# Optimality of natural-orbital truncation and the construction of ANO sets

## 1. Premises and definitions

**P1.** The orbital space $V$ has finite dimension $M$. It is spanned by linearly independent spatial functions, the primitives. Each orbital of $V$ can carry either spin.

**P2.** $\Psi$ is a normalised, antisymmetric $N$-electron function built from $V$, that is, a linear combination of Slater determinants whose orbitals lie in $V$.

**P3.** A truncation is a subspace $U\subset V$ of dimension $m$, with $N/2\le m<M$. Its orthogonal projector is $P$, and $Q=1-P$. An *$m$-orbital function* is a normalised $N$-electron function built from some such $U$.

Notation: $x=(\mathbf r,s)$ collects position and spin, and $A(i)$ is the one-electron operator $A$ acting on electron $i$. The norm of a matrix is $\|A\|^2=\operatorname{tr}(A^\dagger A)$.

The spin-summed one-electron density operator $\gamma$ has the kernel

$$\gamma(\mathbf r,\mathbf r')=N\sum_s\int\Psi(\mathbf r s,x_2,\dots,x_N)\,\Psi^*(\mathbf r's,x_2,\dots,x_N)\,dx_2\cdots dx_N .$$

By antisymmetry each electron contributes equally to an expectation value. Hence, for a spin-free $A$,

$$\Big\langle\Psi\Big|\sum_{i=1}^N A(i)\Big|\Psi\Big\rangle=\operatorname{tr}(\gamma A). \tag{1}$$

The kernel is Hermitian. Taking $A=|\phi\rangle\langle\phi|$ makes the left side a sum of expectation values of projectors, so $\langle\phi|\gamma|\phi\rangle\ge0$. Taking $A=1$ gives $\operatorname{tr}\gamma=N$. By the spectral theorem $\gamma$ has an orthonormal eigenbasis in $V$:

$$\gamma\phi_k=n_k\phi_k,\qquad n_1\ge n_2\ge\dots\ge n_M\ge0,\qquad\sum_k n_k=N .$$

The $\phi_k$ are the **natural orbitals** and the $n_k$ their **occupations**. The projector on the first $m$ of them is $P_m$.

A truncation is judged by two measures.

- The **retained trace** $\operatorname{tr}(\gamma P)$, or equivalently the discarded occupation $\delta(P)=\operatorname{tr}(\gamma Q)=N-\operatorname{tr}(\gamma P)$.
- The **retained weight** $W(P)$, the largest value of $|\langle\Phi|\Psi\rangle|^2$ over normalised $\Phi$ built from $U$. The difference $1-W$ is the *loss*.

For the natural orbitals the discarded occupation is

$$\delta_m\equiv\delta(P_m)=\sum_{k>m}n_k .$$

## 2. The best function in a fixed subspace

Define

$$\Pi=P(1)\,P(2)\cdots P(N).$$

The factors are commuting orthogonal projectors, so $\Pi$ is an orthogonal projector. It is symmetric in the electrons and free of spin, so it preserves antisymmetry and spin quantum numbers.

Choose an orthonormal basis of $V$ whose first $m$ members span $U$. Then $\Pi$ leaves a determinant unchanged if all its orbitals lie in $U$, and annihilates it otherwise. So $\Phi$ is built from $U$ precisely when $\Pi\Phi=\Phi$.

For such a normalised $\Phi$, the Cauchy–Schwarz inequality gives

$$|\langle\Phi|\Psi\rangle|^2=|\langle\Pi\Phi|\Psi\rangle|^2=|\langle\Phi|\Pi\Psi\rangle|^2\le\langle\Pi\Psi|\Pi\Psi\rangle=\langle\Psi|\Pi|\Psi\rangle .$$

If $\Pi\Psi\ne0$, equality holds precisely when $\Phi$ is proportional to $\Pi\Psi$. Therefore

$$W(P)=\langle\Psi|\Pi|\Psi\rangle,\qquad\Phi=\frac{\Pi\Psi}{\sqrt{W(P)}} . \tag{2}$$

The best function is found by deleting the determinants that leave $U$ and renormalising. What remains is the choice of $U$.

## 3. Natural orbitals maximise the retained trace

**Theorem 1 (any $N$).** For every projector $P$ of rank $m$,

$$\operatorname{tr}(\gamma P)\le\sum_{k\le m}n_k,\qquad\text{equivalently}\qquad\delta(P)\ge\delta_m . \tag{3}$$

The projector $P_m$ attains the bound. If $n_m>n_{m+1}$, no other projector does.

*Step 1: evaluate the trace in the natural basis.* With $p_k=\langle\phi_k|P|\phi_k\rangle$,

$$\operatorname{tr}(\gamma P)=\sum_k n_kp_k .$$

*Step 2: constrain the $p_k$.* Each $p_k$ is the squared length of the projection of a unit vector, so $0\le p_k\le1$. Their sum is $\operatorname{tr}P=m$. What is missing from the first $m$ therefore equals what is present in the rest:

$$t\equiv\sum_{k\le m}(1-p_k)=\sum_{k>m}p_k\ge0 .$$

*Step 3: identify $t$ as a squared distance.* Both $P$ and $P_m$ are idempotent with trace $m$, so

$$\|P-P_m\|^2=2\big[m-\operatorname{tr}(PP_m)\big]=2\Big[m-\sum_{k\le m}p_k\Big]=2t .$$

*Step 4: subtract the two traces.*

$$\delta(P)-\delta_m=\sum_{k\le m}n_k(1-p_k)-\sum_{k>m}n_kp_k .$$

In the first sum $n_k\ge n_m$, and in the second $n_k\le n_{m+1}$. The factors $1-p_k$ and $p_k$ are non-negative. The first sum is thus at least $n_mt$ and the second at most $n_{m+1}t$:

$$\delta(P)-\delta_m\ \ge\ (n_m-n_{m+1})\,t=\tfrac12\,(n_m-n_{m+1})\,\|P-P_m\|^2\ \ge\ 0 . \tag{4}$$

This proves (3). If $n_m>n_{m+1}$, equality in (3) forces $\|P-P_m\|=0$, hence $P=P_m$. ∎

Both measures depend on $U$ through $P$. Any non-singular mixing of the retained orbitals among themselves leaves them unchanged.

## 4. The discarded occupation brackets the loss

Introduce the operator that counts the electrons outside $U$:

$$\nu=\sum_{i=1}^N Q(i).$$

The $Q(i)$ commute and have eigenvalues 0 and 1, so the eigenvalues of $\nu$ are integers $j$ between 0 and $N$. Let $w_j\ge0$ be the squared norm of the component of $\Psi$ with eigenvalue $j$. Normalisation gives $\sum_jw_j=1$.

The eigenvalue $j=0$ means that each $Q(i)$ gives zero, so its eigenspace is the range of $\Pi$. By (2), $w_0=W$. By (1) with $A=Q$, the mean of $\nu$ is $\delta$. Thus

$$1-W=\sum_{j=1}^Nw_j,\qquad\delta=\sum_{j=1}^Nj\,w_j . \tag{5}$$

Each term has $1\le j\le N$. Comparing the sums term by term gives $1-W\le\delta\le N(1-W)$, or

$$\frac{\delta(P)}{N}\ \le\ 1-W(P)\ \le\ \delta(P). \tag{6}$$

The lower bound is attained precisely when $w_1=\dots=w_{N-1}=0$. In that case each discarded component has all $N$ electrons outside $U$.

Combine (6) with Theorem 1. For any $P$ of rank $m$,

$$1-W(P_m)\ \le\ \delta_m\ \le\ \delta(P)\ \le\ N\,[1-W(P)] . \tag{7}$$

Three consequences hold for any $N$.

- No $m$-orbital function has a loss below $\delta_m/N$.
- The first $m$ natural orbitals give a loss of at most $\delta_m$.
- Their loss is at most $N$ times the least loss attainable with $m$ orbitals.

## 5. Two-electron singlet: largest overlap

**P4.** In this section $N=2$, and $\Psi$ is a singlet with a real spatial factor. The space $V$ has a real orthonormal basis $\chi_i$.

The normalised singlet spin factor is antisymmetric, so the spatial factor is symmetric. The spin factor drops out of $\gamma$ and $W$, and $\Psi$ now denotes the spatial factor:

$$\Psi(1,2)=\sum_{ij}C_{ij}\,\chi_i(1)\chi_j(2),\qquad C=C^{\mathsf T},\qquad\operatorname{tr}C^2=1 .$$

### Diagonal form

A real symmetric matrix has real eigenvalues $c_k$ and an orthogonal matrix $O$ of eigenvectors, so $C_{ij}=\sum_kO_{ik}c_kO_{jk}$. Set $\phi_k=\sum_iO_{ik}\chi_i$ and order the terms by decreasing $|c_k|$. Then

$$\Psi(1,2)=\sum_kc_k\,\phi_k(1)\phi_k(2),\qquad\sum_kc_k^2=1 . \tag{8}$$

Insert (8) into the kernel of $\gamma$. Integration over electron 2 gives $\langle\phi_{k'}|\phi_k\rangle$, which removes the terms with $k'\ne k$:

$$\gamma(\mathbf r,\mathbf r')=2\sum_kc_k^2\,\phi_k(\mathbf r)\phi_k(\mathbf r').$$

In matrix form $\gamma=2C^2$. The orbitals of (8) are therefore natural orbitals, with

$$n_k=2c_k^2 . \tag{9}$$

Convention: for a pair, "natural orbitals" means the orbitals of (8), which diagonalise $C$ as well as $\gamma$.

### The optimum

**Theorem 2.** Under P1–P4, the function

$$\Phi_m=\Big(\sum_{k\le m}c_k^2\Big)^{-1/2}\sum_{k\le m}c_k\,\phi_k(1)\phi_k(2) \tag{10}$$

has the largest squared overlap with $\Psi$ among all $m$-orbital functions, and

$$\boxed{\,1-|\langle\Phi_m|\Psi\rangle|^2=\sum_{k>m}c_k^2=\frac12\sum_{k>m}n_k\,} \tag{11}$$

If $n_m>n_{m+1}$, the optimum is unique up to a phase.

*Step 1: project.* The operator $P_m(1)P_m(2)$ keeps the terms of (8) with $k\le m$ and annihilates the others. By (2), the best function in this subspace is (10), and $W(P_m)=\sum_{k\le m}c_k^2$.

*Step 2: evaluate the loss.* Normalisation and (9) give $1-W(P_m)=\sum_{k>m}c_k^2=\delta_m/2$. This is (11).

*Step 3: compare with any other subspace.* For any $P$ of rank $m$, real or complex, (6) with $N=2$ and then (3) give

$$1-W(P)\ \ge\ \tfrac12\delta(P)\ \ge\ \tfrac12\delta_m=1-W(P_m).$$

*Step 4: uniqueness.* An equal loss requires $\delta(P)=\delta_m$. If $n_m>n_{m+1}$, Theorem 1 gives $P=P_m$, and Section 2 fixes the function up to a phase. ∎

### The excess loss of other orbitals

For $N=2$, (5) reads $1-W=w_1+w_2$ and $\delta=w_1+2w_2$. Eliminating $w_2$,

$$1-W(P)=\tfrac12\delta(P)+\tfrac12w_1 . \tag{12}$$

For a real $P$, split the coefficient matrix into four mutually orthogonal blocks:

$$C=PCP+(PCQ+QCP)+QCQ .$$

The three groups have zero, one and two electrons outside $U$. The two mixed blocks are transposes of each other, so

$$W=\|PCP\|^2,\qquad w_1=2\|QCP\|^2,\qquad w_2=\|QCQ\|^2 .$$

The natural orbitals minimise both terms of (12) at once. The first is least by Theorem 1. The second vanishes because $P_m$ commutes with $C$, which makes $QCP=0$.

### Equal occupations at the cut

If $c_m=c_{m+1}$, a real rotation of $\phi_m$ and $\phi_{m+1}$ preserves the form (8). Each rotated choice is then optimal.

If $c_m=-c_{m+1}\ne0$, the rotation keeps $\gamma$ diagonal but spoils (8). For example, take $c_1=-c_2=1/\sqrt2$ and retain the single orbital $\phi_1\cos\theta+\phi_2\sin\theta$. Then

$$\delta=1,\qquad W=\big(c_1\cos^2\theta+c_2\sin^2\theta\big)^2=\tfrac12\cos^{2}(2\theta) .$$

Every $\theta$ gives an eigenfunction of $\gamma$ and the same retained trace, while $W$ ranges from 0 to $\tfrac12$. Theorem 2 therefore needs the convention that the orbitals diagonalise $C$.

## 6. The overlap theorem does not extend to all $N$

Take $N=4$ and five orthonormal orbitals $\chi_1,\dots,\chi_5$. Let $D_{ij}$ be the normalised closed-shell determinant with $\chi_i$ and $\chi_j$ doubly occupied. Consider the singlet

$$\Psi=\sqrt{\tfrac25}\,D_{12}+\sqrt{\tfrac3{10}}\,D_{34}+\sqrt{\tfrac3{10}}\,D_{35}.$$

Any two of these determinants differ in at least two spin orbitals. By the Slater–Condon rules a one-electron operator does not couple them, so $\gamma$ is diagonal in the $\chi_i$. Each occupation is twice the total weight of the determinants containing that orbital. For $\chi_1,\dots,\chi_5$ this gives

$$\tfrac45,\quad\tfrac45,\quad\tfrac65,\quad\tfrac35,\quad\tfrac35 .$$

Compare two truncations with $m=2$.

- **Leading natural orbitals.** These are $\chi_3$ and any unit vector in the span of $\chi_1$ and $\chi_2$. The retained trace is $\tfrac65+\tfrac45$. The projector annihilates $\chi_4$ and $\chi_5$, which removes $D_{34}$ and $D_{35}$. It maps $\chi_1$ and $\chi_2$ onto multiples of one orbital, which removes $D_{12}$. So $W=0$.
- **The orbitals $\chi_1$ and $\chi_2$.** The retained trace is $\tfrac85$, which is smaller. The determinant $D_{12}$ survives, so $W=\tfrac25$, which is larger.

The subspace of largest retained trace thus need not be that of largest overlap. For general $N$ the results are Theorem 1 and the bounds (7).

## 7. Energy of the truncated function

**P5.** In this section a Hermitian Hamiltonian $H$ is restricted to the functions of one symmetry built from $V$. Its eigenvalues there are $E_0\le E_1\le\dots\le E_{\max}$, and $\Psi$ is an eigenfunction for $E_0$. The projector $\Pi$ preserves this symmetry, and $0<W<1$.

The function $\Phi$ of (2) has overlap $\sqrt W$ with $\Psi$. Hence

$$\Phi=\sqrt W\,\Psi+\sqrt{1-W}\;\Xi ,$$

with $\Xi$ normalised, orthogonal to $\Psi$ and of the same symmetry. The cross term $\langle\Xi|H|\Psi\rangle=E_0\langle\Xi|\Psi\rangle$ vanishes, so

$$\Delta E\equiv\langle\Phi|H|\Phi\rangle-E_0=(1-W)\big(\langle\Xi|H|\Xi\rangle-E_0\big).$$

The function $\Xi$ is a combination of the remaining eigenfunctions, so its mean energy lies between $E_1$ and $E_{\max}$. Therefore

$$(E_1-E_0)(1-W)\ \le\ \Delta E\ \le\ (E_{\max}-E_0)(1-W). \tag{13}$$

For natural orbitals, (7) gives $\Delta E\le(E_{\max}-E_0)\,\delta_m$. For a singlet pair, (11) halves this bound. By the variational principle, diagonalising $H$ among the functions of this symmetry built from $U$ gives a lowest energy between $E_0$ and $E_0+\Delta E$.

## 8. Atomic natural orbitals

**P6.** The primitives share one centre and form complete shells $g_a(r)\,Y_{l\mu}(\hat{\mathbf r})$, with $\mu=-l,\dots,l$. The $Y_{l\mu}$ are real orthonormal spherical harmonics. For each $l$ the real radial functions have the overlap matrix $S_{ab}=\int g_ag_b\,r^2dr$.

### One subspace for several states

Take $N$-electron states $\Psi_I$ with weights $\omega_I\ge0$ that sum to 1. The discarded occupation is linear in the density operator, so its mean is

$$\bar\delta(P)=\sum_I\omega_I\operatorname{tr}(\gamma_IQ)=\operatorname{tr}(\bar\gamma Q),\qquad\bar\gamma=\sum_I\omega_I\gamma_I .$$

The proof of Theorem 1 used an orthonormal eigenbasis with ordered real eigenvalues, which $\bar\gamma$ also has. Its leading eigenfunctions therefore minimise $\bar\delta$. Averaging (6) gives $\bar\delta/N\le1-\bar W\le\bar\delta$, so (7) holds for the mean loss $1-\bar W$.

### Separation by angular momentum

Let each state belong to a term of definite total orbital angular momentum $L$, and give the $2L+1$ components of a term equal weights. A spatial rotation mixes these components by a unitary matrix. The sum of their projectors is unchanged, so $\bar\gamma$ commutes with rotations.

The harmonics of different $l$ carry inequivalent irreducible representations of the rotation group. By Schur's lemma,

$$\bar\gamma=\bigoplus_l\gamma^{(l)}\otimes1_{2l+1},$$

where $\gamma^{(l)}$ acts on the radial functions. The **atomic natural orbitals** (ANOs) are its eigenfunctions, multiplied by $Y_{l\mu}$. Each eigenvalue $n_{lk}$ is the occupation of each of the $2l+1$ orbitals of a shell.

A contraction that keeps $m_l$ complete shells for each $l$ has $P=\bigoplus_lP^{(l)}\otimes1_{2l+1}$. Its retained trace is

$$\operatorname{tr}(\bar\gamma P)=\sum_l(2l+1)\operatorname{tr}\big(\gamma^{(l)}P^{(l)}\big).$$

The terms are independent, and Theorem 1 applies to each. For prescribed $m_l$ the leading ANOs thus give the least mean discarded occupation,

$$\bar\delta_{\min}=\sum_l(2l+1)\sum_{k>m_l}n_{lk}. \tag{14}$$

The eigenfunctions do not depend on the $m_l$. Raising one $m_l$ with the others fixed therefore adds shells to the set of leading ANOs and leaves the shells already kept unchanged.

### Contraction coefficients

Write $\gamma^{(l)}=\sum_{ab}D_{ab}|g_a\rangle\langle g_b|$, and expand a radial eigenfunction as $\sum_ad_ag_a$. The operator maps it to $\sum_a(DSd)_a\,g_a$. Linear independence of the primitives gives $DSd=nd$. Multiplication by $S$ makes the problem Hermitian:

$$SDS\,d=n\,S\,d,\qquad d^\dagger Sd=1 . \tag{15}$$

The eigenvectors with the largest $n$ are the contraction coefficients of the ANO set.

### A ${}^1S$ pair

Two orbital angular momenta couple to $L=0$ precisely when they are equal. By the addition theorem the normalised angular factor is

$$\Theta_l=\frac1{\sqrt{2l+1}}\sum_\mu Y_{l\mu}(\hat{\mathbf r}_1)Y_{l\mu}(\hat{\mathbf r}_2)=\frac{\sqrt{2l+1}}{4\pi}\,\mathcal P_l(\cos\theta_{12}),$$

where $\mathcal P_l$ is a Legendre polynomial and $\theta_{12}$ the angle between the two positions. A real ${}^1S$ function therefore has the form

$$\Psi=\sum_l\sum_{ab}A^{(l)}_{ab}\,g_a(r_1)\,g_b(r_2)\,\Theta_l ,$$

with symmetric matrices $A^{(l)}$.

Orthonormalise the radial functions with a real matrix $X$ obeying $X^{\mathsf T}SX=1$, and write $A^{(l)}=XC^{(l)}X^{\mathsf T}$. Let $\lambda_{lk}$ be the eigenvalues of $C^{(l)}$. Comparison with (8) and (9) gives, for each of the $2l+1$ orbitals of a shell,

$$c_{lk}=\frac{\lambda_{lk}}{\sqrt{2l+1}},\qquad n_{lk}=\frac{2\lambda_{lk}^2}{2l+1}. \tag{16}$$

The matrix in (15) is $D=\frac{2}{2l+1}A^{(l)}SA^{(l)}$. Keeping the leading eigenvectors of each $C^{(l)}$ makes $\delta$ least and $w_1$ zero. By (12) this contraction has the largest overlap for the prescribed $m_l$, and its loss is the sum of the discarded $\lambda_{lk}^2$.

## 9. Illustration: a model of the Be valence pair

### Model

Atomic units are used: lengths in bohr, energies in hartree. Two electrons move outside a core of net charge $Z_c$ = 2, which stands for the Be nucleus and its $1s^2$ shell:

$$H=h(1)+h(2)+\frac1{r_{12}},\qquad h=-\frac12\nabla^2-\frac{Z_c}{r}+\frac{B}{r^2}\,\Lambda_0 .$$

Here $\Lambda_0$ projects on $l=0$. The repulsive term models the exclusion of $s$ electrons from the core, with an assumed strength $B$ = 0.6.

The $s$ and $p$ shells share three radial primitives $g_a=r\,e^{-\zeta_ar}$. The assumed exponents are 0.5, 1.0 and 2.0. Hence $M$ = 12. All numbers below belong to this model.

### One-electron integrals

On $u=rg$ the radial operator is

$$-\frac12\frac{d^2}{dr^2}+\frac{b_l}{r^2}-\frac{Z_c}{r},\qquad b_0=B,\quad b_1=1 .$$

At $B=1$ the $s$ and $p$ levels coincide. The difference $1-B$ thus controls the $2s$–$2p$ splitting.

Put $\sigma=\zeta_a+\zeta_b$ and use $\int_0^\infty r^ne^{-\sigma r}dr=n!/\sigma^{n+1}$. The overlap is $S_{ab}=4!/\sigma^5$. The matrix elements of $1/r$ and $1/r^2$ are $S_{ab}\,\sigma/4$ and $S_{ab}\,\sigma^2/12$. The radial kinetic term is

$$\tfrac12\int_0^\infty u_a'u_b'\,dr=S_{ab}\Big(\frac{\zeta_a\zeta_b}2-\frac{\sigma^2}{12}\Big).$$

Adding the terms,

$$h^{(l)}_{ab}=S_{ab}\Big[\frac{\zeta_a\zeta_b}2+(b_l-1)\frac{\sigma^2}{12}-\frac{Z_c\,\sigma}4\Big].$$

The lowest $s$ and $p$ levels of $h$ in the primitive space are -0.686 and -0.500 hartree. Their eigenfunctions are called the *bare-core orbitals* below.

### Two-electron integrals

Expand $1/r_{12}=\sum_\kappa(r_<^\kappa/r_>^{\kappa+1})\,\mathcal P_\kappa(\cos\theta_{12})$, where $r_<$ and $r_>$ are the smaller and larger radius. The angular factors are

$$\langle\Theta_l|\mathcal P_\kappa|\Theta_{l'}\rangle=\tfrac12\sqrt{(2l+1)(2l'+1)}\int_{-1}^1\mathcal P_l\,\mathcal P_\kappa\,\mathcal P_{l'}\,dy .$$

The non-zero values are 1 for $l=l'$ with $\kappa=0$, $1/\sqrt3$ for $l\ne l'$ with $\kappa=1$, and $\tfrac25$ for $l=l'=1$ with $\kappa=2$.

The radial factors are $R^{(\kappa)}_{ab,cd}=J_\kappa(\zeta_a+\zeta_c,\ \zeta_b+\zeta_d)$, with

$$J_\kappa(\alpha,\beta)=\int_0^\infty\!\!\int_0^\infty r_1^4e^{-\alpha r_1}\,r_2^4e^{-\beta r_2}\,\frac{r_<^\kappa}{r_>^{\kappa+1}}\,dr_1\,dr_2 .$$

Split the domain at $r_1=r_2$. Integrate over the larger radius first, using

$$\int_r^\infty\rho^qe^{-\beta\rho}d\rho=q!\,e^{-\beta r}\sum_{n=0}^q\frac{r^n}{n!\,\beta^{q+1-n}},\qquad q=3-\kappa .$$

The remaining integral is again a factorial, and the two regions add to

$$J_\kappa=(3-\kappa)!\sum_{n=0}^{3-\kappa}\frac{(4+\kappa+n)!}{n!\,(\alpha+\beta)^{5+\kappa+n}}\Big(\frac1{\alpha^{4-\kappa-n}}+\frac1{\beta^{4-\kappa-n}}\Big).$$

### Ground state

In the product functions $g_ag_b\Theta_l$, each diagonal block has the metric $S\otimes S$. The Hamiltonian blocks are

$$H_{ss}=h^{(0)}\otimes S+S\otimes h^{(0)}+R^{(0)},\qquad H_{sp}=\frac{R^{(1)}}{\sqrt3},$$

$$H_{pp}=h^{(1)}\otimes S+S\otimes h^{(1)}+R^{(0)}+\tfrac25R^{(2)} .$$

Each symmetric $3\times3$ matrix $C^{(l)}$ has six independent elements, so there are 12 functions of ${}^1S$ symmetry. Diagonalisation gives $E_0$ = -0.9876, $E_1$ = -0.7468 and $E_{\max}$ = 2.573 hartree. The eigenfunction for $E_0$ is $\Psi$.

### Natural orbitals

The shells are labelled $2s,3s,4s$ and $2p,3p,4p$ in order of decreasing occupation. The occupations per orbital follow from (16).

| $s$ shell | Occupation | $p$ shell | Occupation |
|---|---|---|---|
| $2s$ | 1.8094 | $2p$ | 0.06113 |
| $3s$ | 0.00694 | $3p$ | 5.68 × 10⁻⁵ |
| $4s$ | 9.14 × 10⁻⁵ | $4p$ | 4.07 × 10⁻⁶ |

With each $p$ entry counted three times, the occupations sum to $N$. The contraction coefficients below refer to the normalised primitives $g_a/\sqrt{S_{aa}}$, with the middle coefficient chosen positive.

| Shell | Smallest exponent | Middle exponent | Largest exponent |
|---|---|---|---|
| $2s$ | 0.0850 | 0.7619 | 0.2234 |
| $2p$ | -0.0687 | 1.0389 | 0.0147 |
| $3s$ | 0.6865 | 0.3402 | -1.0205 |

The order is $n_{2s}>n_{2p}>n_{3s}$, and $n_{3s}$ exceeds the remaining occupations. The cuts at $m=1$, 4 and 5 therefore fall at gaps. By Theorem 2 each gives the unique optimum among all subspaces of $V$ of that dimension.

### Truncations

In the table, $\delta/2$ is computed from the density operator. The loss is computed separately, by projecting $\Psi$ as in (2). The last column is the energy error of the projected function.

| Orbitals kept | $m$ | $\delta/2$ | $1-W$ | $\Delta E$ (hartree) |
|---|---|---|---|---|
| natural $2s$ | 1 | 0.0953 | 0.0953 | 0.0511 |
| natural $2s,2p$ | 4 | 0.00361 | 0.00361 | 0.00398 |
| natural $2s,2p,3s$ | 5 | 1.37 × 10⁻⁴ | 1.37 × 10⁻⁴ | 2.80 × 10⁻⁴ |
| bare-core $2s,2p$ | 4 | 0.0393 | 0.0779 | 0.0397 |

In the three natural-orbital rows the loss equals $\delta/2$, as (11) requires.

**Near-degeneracy.** The configurations $2s^2$ and $2p^2$ built from natural orbitals lie 0.388 hartree apart. They are coupled by a matrix element of magnitude 0.143 hartree. In $\Phi_4$ their amplitudes are 0.9529 and -0.3034, with the signs fixed by the definition of $\Theta_l$. Adding the $2p$ shell removes 96.2 % of the loss of the best one-orbital function.

**Energy.** For the natural orbitals with $m=4$, (13) places $\Delta E$ between 8.68 × 10⁻⁴ and 0.0128 hartree. The tabulated value lies in this interval.

**Same size, other orbitals.** The bare-core set discards more occupation than the natural set, as Theorem 1 requires. It also has a non-zero mixed block, with $w_1/2$ = 0.0386. By (12) this adds to $\delta/2$ = 0.0393 to give the loss 0.0779. That is 21.6 times the least loss attainable with four orbitals, which is 0.00361 and is reached by the natural $2s$ and $2p$ shells.

The loss and the discarded occupation both rise on either side of the natural orbitals, as the figure shows for $m=4$ with the $2p$ shell held fixed and the retained $s$ orbital turned to $\phi_{2s}\cos\theta+\phi_{3s}\sin\theta$. The loss stays between the bounds $\delta/2$ and $\delta$ of (6) and touches the lower one at $\theta=0$, where it takes its least value, 0.00361. Away from this point the mixed block adds the term $w_1/2$ of (12), which carries the loss towards the upper bound.

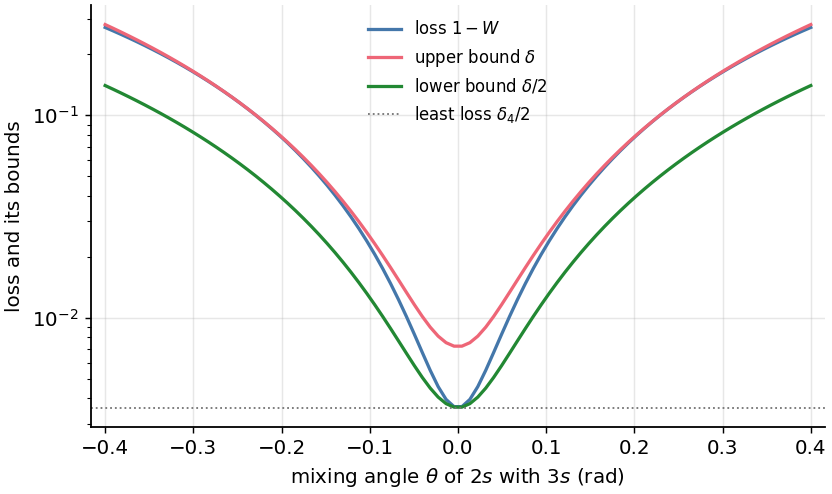

